# Magnetic order on a tree and on a grid

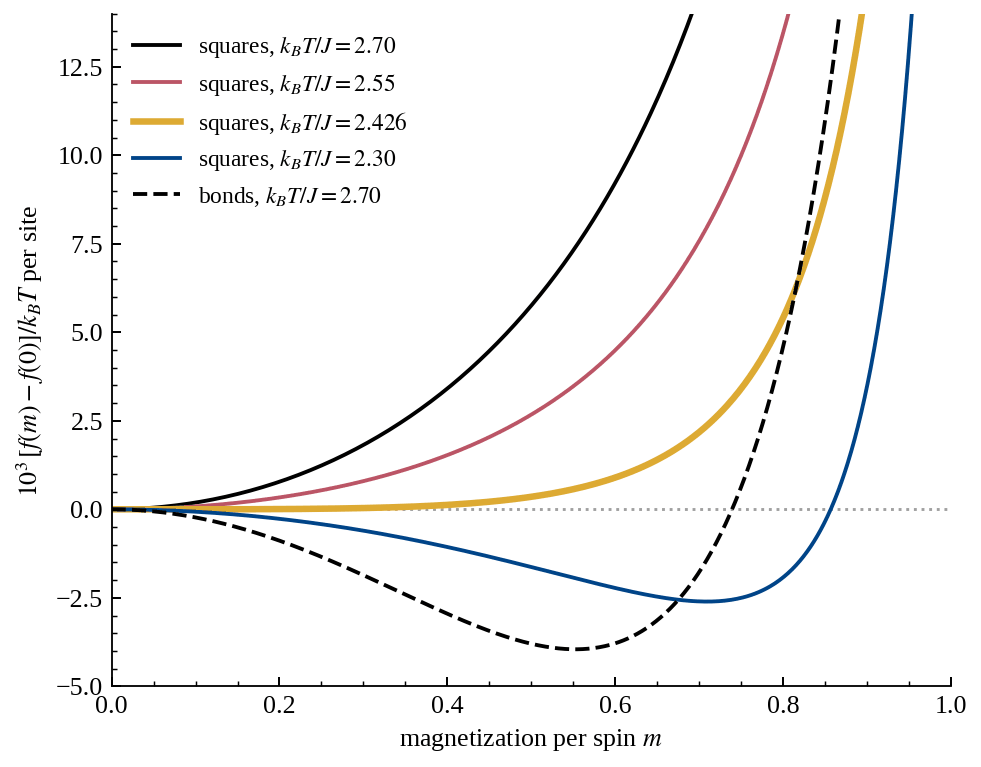

In a family tree, separate branches never rejoin. On a square grid, four steps can bring you back to your start. This difference matters for the Ising model, where each spin points up or down and aligned neighbours save energy (strength $J$).

Both approximate methods here calculate a free energy $f$ for each magnetization $m$. The lowest point of a curve is the predicted state. The setting is the largest group of spins treated together.

**What changes.** Compare the lowest points of the two black curves, which share one temperature. With bonds (pairs), the method treats the grid like a tree: influence that circles back counts as if it had reached new spins. Only one black curve therefore predicts a magnet. Squares include the shortest loops, which weakens the tendency to order.

Where do squares start to order? Watch how their curves bend at $m=0$. At temperatures $k_BT/J=2.70$ and 2.55 they bend upward, so a slight magnetization fades. At 2.30 the curve bends downward, so it grows. The yellow curve, at 2.426, is the border: flat at first, then rising.

**What carries over.** Squares still miss longer loops. The exact grid orders only below 2.269, so the blue curve's dip, at 2.30, is also a false magnet.